# Resistivity drift and type conversion by double thermal donors

## Model and result

We model a high-resistivity p-type magnetic Czochralski detector wafer as a uniform, electrically neutral semiconductor with $N_A$ single acceptors per unit volume. An anneal turns part of its dissolved oxygen into thermal donors, which the model treats as centres with three charge states, $D^0$, $D^+$ and $D^{2+}$. Their density $N_{TD}$ counts centres, each able to give up two electrons. The wafer is measured at a temperature $T$ at which $N_{TD}$ stays fixed.

With electron density $n$, hole density $p$ and elementary charge $q$, the conductivity $\sigma$ and resistivity $\rho$ are

$$\sigma=\frac1\rho=q(\mu_n n+\mu_p p). \tag{1}$$

The mobilities are taken as constants, with $b=\mu_n/\mu_p>1$. The intrinsic density $n_i$ is the common value of $n$ and $p$ in the undoped crystal at $T$. We call the wafer p-type when $p>n$ and n-type when $n>p$, and we define

$$\Delta=N_A-2N_{TD},\qquad S=\sqrt{\Delta^2+4n_i^2}.$$

Both derivations show that, with all centres fully ionised,

$$p=\frac{S+\Delta}{2},\qquad n=\frac{S-\Delta}{2}. \tag{2}$$

The type therefore changes at $N_{TD}=N_A/2$. They also show that the resistivity passes through a finite maximum $\rho_{\max}$ at $\Delta=\Delta^*$, where

$$\rho_{\max}=\frac{1}{2qn_i\sqrt{\mu_n\mu_p}},\qquad \Delta^*=n_i\,\frac{\mu_n-\mu_p}{\sqrt{\mu_n\mu_p}}. \tag{3}$$

## Derivation 1: equilibrium statistics

This route expresses every density through the Fermi level $E_F$ and fixes $E_F$ by neutrality.

**Bands.** For non-degenerate bands with edges $E_c$, $E_v$ and effective densities of states $N_c$, $N_v$,

$$n=N_c\,e^{-(E_c-E_F)/k_BT},\qquad p=N_v\,e^{-(E_F-E_v)/k_BT}.$$

The product is independent of $E_F$, so $n_i^2=N_cN_v\,e^{-E_g/k_BT}$ with $E_g=E_c-E_v$. Let $E_i$ be the Fermi level at which $n=p$, and put $u=(E_F-E_i)/k_BT$. Then

$$n=n_ie^{u},\qquad p=n_ie^{-u}. \tag{4}$$

**Donors.** Let $\varepsilon_1$ and $\varepsilon_2$ be the energies needed to lift the first and the second electron from a centre to $E_c$. We assume degeneracies 1, 2 and 1 for $D^{2+}$, $D^+$ and $D^0$, which hold zero, one and two electrons. The grand partition function of one centre is

$$\Xi=1+2e^{(E_F-E_c+\varepsilon_2)/k_BT}+e^{(2E_F-2E_c+\varepsilon_1+\varepsilon_2)/k_BT}=1+\frac{n}{K_2}+\frac{n^2}{K_1K_2},$$

where $K_1=2N_ce^{-\varepsilon_1/k_BT}$ and $K_2=\tfrac12N_ce^{-\varepsilon_2/k_BT}$. The three terms, divided by $\Xi$, are the probabilities of charge $+2$, $+1$ and $0$. The mean charge of a centre, in units of $q$, is thus

$$z=\frac{2+n/K_2}{\Xi}.$$

**Acceptors.** A neutral acceptor has weight $g_A$, its degeneracy. An ionised one holds an electron at $E_v+\varepsilon_A$ and has weight $e^{(E_F-E_v-\varepsilon_A)/k_BT}$. The ionised fraction is

$$f=\frac{1}{1+p/K_A},\qquad K_A=\frac{N_v}{g_A}\,e^{-\varepsilon_A/k_BT}.$$

**Neutrality.** Positive and negative charges balance when

$$p-n=fN_A-zN_{TD}. \tag{5}$$

Full ionisation is the limit

$$n\ll K_2,\qquad n^2\ll K_1K_2,\qquad p\ll K_A, \tag{6}$$

in which $z\to2$ and $f\to1$. Inserting (4) into (5) then gives

$$-2n_i\sinh u=\Delta.$$

Since $\sinh u$ is monotonic, there is one solution, and it has $2n_i\cosh u=S$. Substituting $e^{\pm u}=\cosh u\pm\sinh u$ into (4) yields (2).

**Resistivity.** With (4), equation (1) becomes

$$\sigma=qn_i\left(\mu_ne^{u}+\mu_pe^{-u}\right)=2qn_i\sqrt{\mu_n\mu_p}\,\cosh\!\left(u+\tfrac12\ln b\right). \tag{7}$$

The hyperbolic cosine takes its least value, 1, at $u=-\tfrac12\ln b$. There $\Delta=2n_i\sinh(\tfrac12\ln b)=n_i(\sqrt b-1/\sqrt b)$. These are the two statements of (3).

## Derivation 2: rate equations

This route uses no Fermi level and no partition function. It follows the carriers in time $t$ until they reach a stationary state.

**Reactions.** Four processes act, with net rates per unit volume:

| Process | Net rate |
|---|---|
| $D^0\to D^++e^-$ | $r_1$ |
| $D^+\to D^{2+}+e^-$ | $r_2$ |
| $A^0\to A^-+h^+$ | $r_A$ |
| creation of a pair $e^-+h^+$, less recombination | $r_g$ |

With square brackets for densities and a dot for $d/dt$,

$$\dot n=r_1+r_2+r_g,\qquad \dot p=r_A+r_g,$$

$$\frac{d[D^+]}{dt}=r_1-r_2,\qquad \frac{d[D^{2+}]}{dt}=r_2,\qquad \frac{d[A^-]}{dt}=r_A.$$

**An invariant.** Consider

$$Q=p-n+[D^+]+2[D^{2+}]-[A^-].$$

Its derivative is $(r_A+r_g)-(r_1+r_2+r_g)+(r_1-r_2)+2r_2-r_A=0$, whatever the rates are. Starting from neutral centres and no free carriers, we have $Q=0$ at every later time.

**Ionisation.** We take emission from the centres to be one-way: $r_1=w_1[D^0]$, $r_2=w_2[D^+]$ and $r_A=w_A[A^0]$, with positive constants $w_1$, $w_2$, $w_A$. Then $[D^0]$ and $[A^0]$ decay exponentially, and $[D^+]$ decays as its source runs out. In the end $[D^{2+}]=N_{TD}$ and $[A^-]=N_A$, so $Q=0$ reads

$$p-n=\Delta.$$

**Pair kinetics.** Let pairs be generated thermally at a constant rate $G$ and recombine at the rate $Bnp$, with $B$ a positive constant. The undoped crystal is stationary at $n=p=\sqrt{G/B}$, so $G=Bn_i^2$. Once ionisation is complete,

$$\dot n=B\left[n_i^2-n(n+\Delta)\right]=-B(n-n_+)(n-n_-),\qquad n_\pm=\frac{-\Delta\pm S}{2}.$$

Because $S>|\Delta|$, the root $n_+$ is positive and $n_-$ is negative. The variable $y=(n-n_+)/(n-n_-)$ is therefore finite for every $n\ge0$. Using $n_+-n_-=S$,

$$\dot y=\frac{S\,\dot n}{(n-n_-)^2}=-BS\,y,\qquad y(t)=y(0)\,e^{-BSt},$$

with $t$ now counted from the start of this stage. Every non-negative starting density relaxes to $n=n_+$, and with it $p=n_++\Delta$. This is (2).

**Resistivity.** Substituting the stationary densities into (1) gives

$$\sigma=\frac q2\left[(\mu_n+\mu_p)S-(\mu_n-\mu_p)\Delta\right].$$

Since $dS/d\Delta=\Delta/S$ and $d^2S/d\Delta^2=4n_i^2/S^3>0$, the conductivity is convex in $\Delta$ and has its minimum where

$$\frac{\Delta}{S}=\frac{\mu_n-\mu_p}{\mu_n+\mu_p}.$$

Squaring gives $\mu_n\mu_p\Delta^2=n_i^2(\mu_n-\mu_p)^2$, whose positive root is $\Delta^*$. There $S=n_i(\mu_n+\mu_p)/\sqrt{\mu_n\mu_p}$ and $\sigma=2qn_i\sqrt{\mu_n\mu_p}$, which completes (3).

## Drift of the model wafer

Equation (2) gives $np=n_i^2$ and $|p-n|=|\Delta|$. The majority density therefore exceeds $|\Delta|$ by the minority density, which is less than $n_i^2/|\Delta|$. Hence

$$p\simeq N_A-2N_{TD}\quad(\Delta\gg n_i),\qquad n\simeq2N_{TD}-N_A\quad(-\Delta\gg n_i).$$

On the p side, while $\Delta\gg n_i\sqrt b$, holes carry the current and the resistivity rises from its starting value $\rho_0\simeq1/(q\mu_pN_A)$ as

$$\rho\simeq\frac{\rho_0}{1-2N_{TD}/N_A}.$$

The pole of this expression lies outside its range of validity. By (3) the rise ends at $N_{TD}=(N_A-\Delta^*)/2$, while the wafer is still p-type. At the conversion point the resistivity has already fallen to the intrinsic value $\rho_i=1/[qn_i(\mu_n+\mu_p)]$, and

$$\frac{\rho_{\max}}{\rho_i}=\frac{1+b}{2\sqrt b}.$$

Conversion takes a donor density $N_A/2\simeq1/(2q\mu_p\rho_0)$, so a higher starting resistivity means that fewer donors suffice.

For a numerical case at 300 K we assume these model parameters:

- Acceptor density: $N_A$ = 4 × 10¹² cm⁻³.
- Bands: $E_g$ = 1.1 eV, $N_c$ = 3 × 10¹⁹ cm⁻³, $N_v$ = 2 × 10¹⁹ cm⁻³.
- Mobilities: $\mu_n$ = 1400 cm²/(V s), $\mu_p$ = 450 cm²/(V s).

They give $n_i$ = 1.41 × 10¹⁰ cm⁻³ and $\rho_{\max}/\rho_i$ = 1.17. Equations (1) and (2) yield the following values for the model.

| $N_{TD}/N_A$ | $p$ (cm⁻³) | $n$ (cm⁻³) | $\rho$ (Ω cm) | State |
|---|---|---|---|---|
| 0 | 4.00 × 10¹² | 4.98 × 10⁷ | 3470 | p-type |
| 1/4 | 2.00 × 10¹² | 9.95 × 10⁷ | 6930 | p-type |
| 2/5 | 8.00 × 10¹¹ | 2.49 × 10⁸ | 1.73 × 10⁴ | p-type |
| 0.4979 | 2.49 × 10¹⁰ | 8.00 × 10⁹ | 2.79 × 10⁵ | p-type, maximum of $\rho$ |
| 1/2 | 1.41 × 10¹⁰ | 1.41 × 10¹⁰ | 2.39 × 10⁵ | conversion |
| 3/5 | 2.49 × 10⁸ | 8.00 × 10¹¹ | 5570 | n-type |
| 1 | 4.98 × 10⁷ | 4.00 × 10¹² | 1110 | n-type |

If donors form at an assumed constant rate $\Gamma$ = 10⁹ cm⁻³ s⁻¹ from $N_{TD}=0$, the wafer converts after an anneal of $N_A/(2\Gamma)$ = 2000 s.

Equation (7) is unchanged by $u\to-u-\ln b$, which replaces $(n,p)$ by $(p/b,\,bn)$. The converted wafer therefore regains its starting resistivity at $N_{TD}\simeq\tfrac12N_A(1+1/b)$, here 0.661 $N_A$. A reading of $\rho_0$ after an anneal is thus compatible with both an unchanged wafer and a converted one.

The plot below enlarges the narrow peak that lies between these two states, showing $\rho$ from (1) and (2) close to $N_{TD}=N_A/2$ for the model wafer at 300 K with $N_A$ = 4 × 10¹² cm⁻³. The resistivity reaches $\rho_{\max}$ = 2.79 × 10⁵ Ω cm at $N_{TD}/N_A$ = 0.4979, while the wafer is still p-type, and has already fallen to $\rho_i$ = 2.39 × 10⁵ Ω cm at conversion. At equal distances from the conversion point it is lower on the n side, because electrons are more mobile than holes.

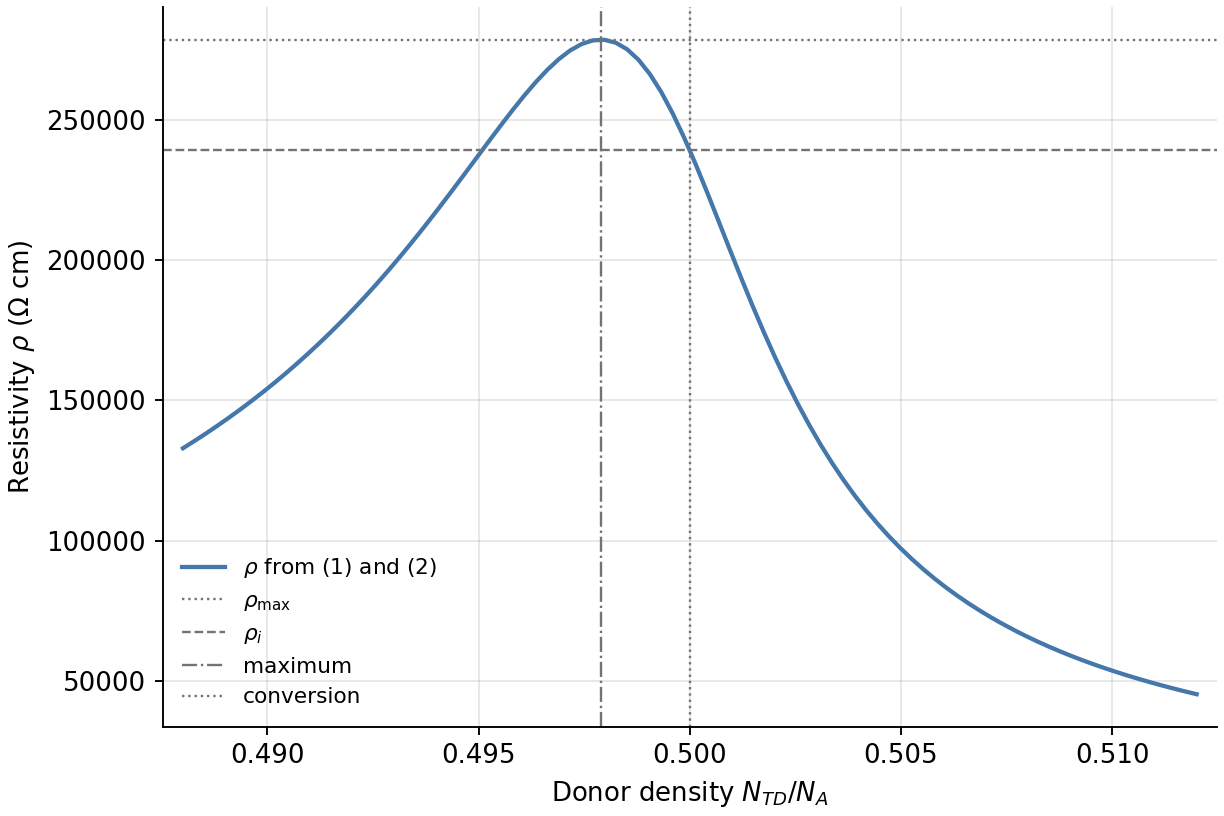

## What each route assumes

**Both routes** take the wafer as uniform and neutral, with no charged centres other than the acceptors and the double donors. The anneal changes $N_{TD}$ and leaves $N_A$, $n_i$ and the mobilities as they were. The mobilities enter (3) but not (2), so the conversion point does not depend on them.

**The statistical route** assumes thermal equilibrium with one Fermi level, non-degenerate bands, and independent centres with fixed levels and degeneracies. It needs no rate law. It supplies $n_i$ from the band parameters and turns full ionisation into the testable conditions (6).

To test them we assume $\varepsilon_1$ = 0.07 eV, $\varepsilon_2$ = 0.15 eV, $\varepsilon_A$ = 0.05 eV and $g_A$ = 4. At the largest electron density in the table, $2-z$ = 8.8 × 10⁻⁵. At the largest hole density, $1-f$ = 5.5 × 10⁻⁶. Solving (5) at $N_{TD}=N_A$ with $z$ and $f$ retained lowers $n$ by a fraction 8.8 × 10⁻⁵ of the value from (2).

**The kinetic route** assumes charge-conserving reactions, emission from the centres without recapture, and the pair rate $G-Bnp$. It also assumes that the measurement waits long compared with $1/w_1$, $1/w_2$, $1/w_A$ and $1/(BS)$. It needs no level energies or densities of states, so it takes full ionisation as a premise and obtains $n_i$ as $\sqrt{G/B}$.

Its algebra holds for any constant generation rate. Under the same premises, an added uniform pair generation $G'$ replaces $n_i^2$ by $(G+G')/B$. This multiplies $\rho_{\max}$ by $\sqrt{G/(G+G')}$ and leaves the type conversion at $N_{TD}=N_A/2$.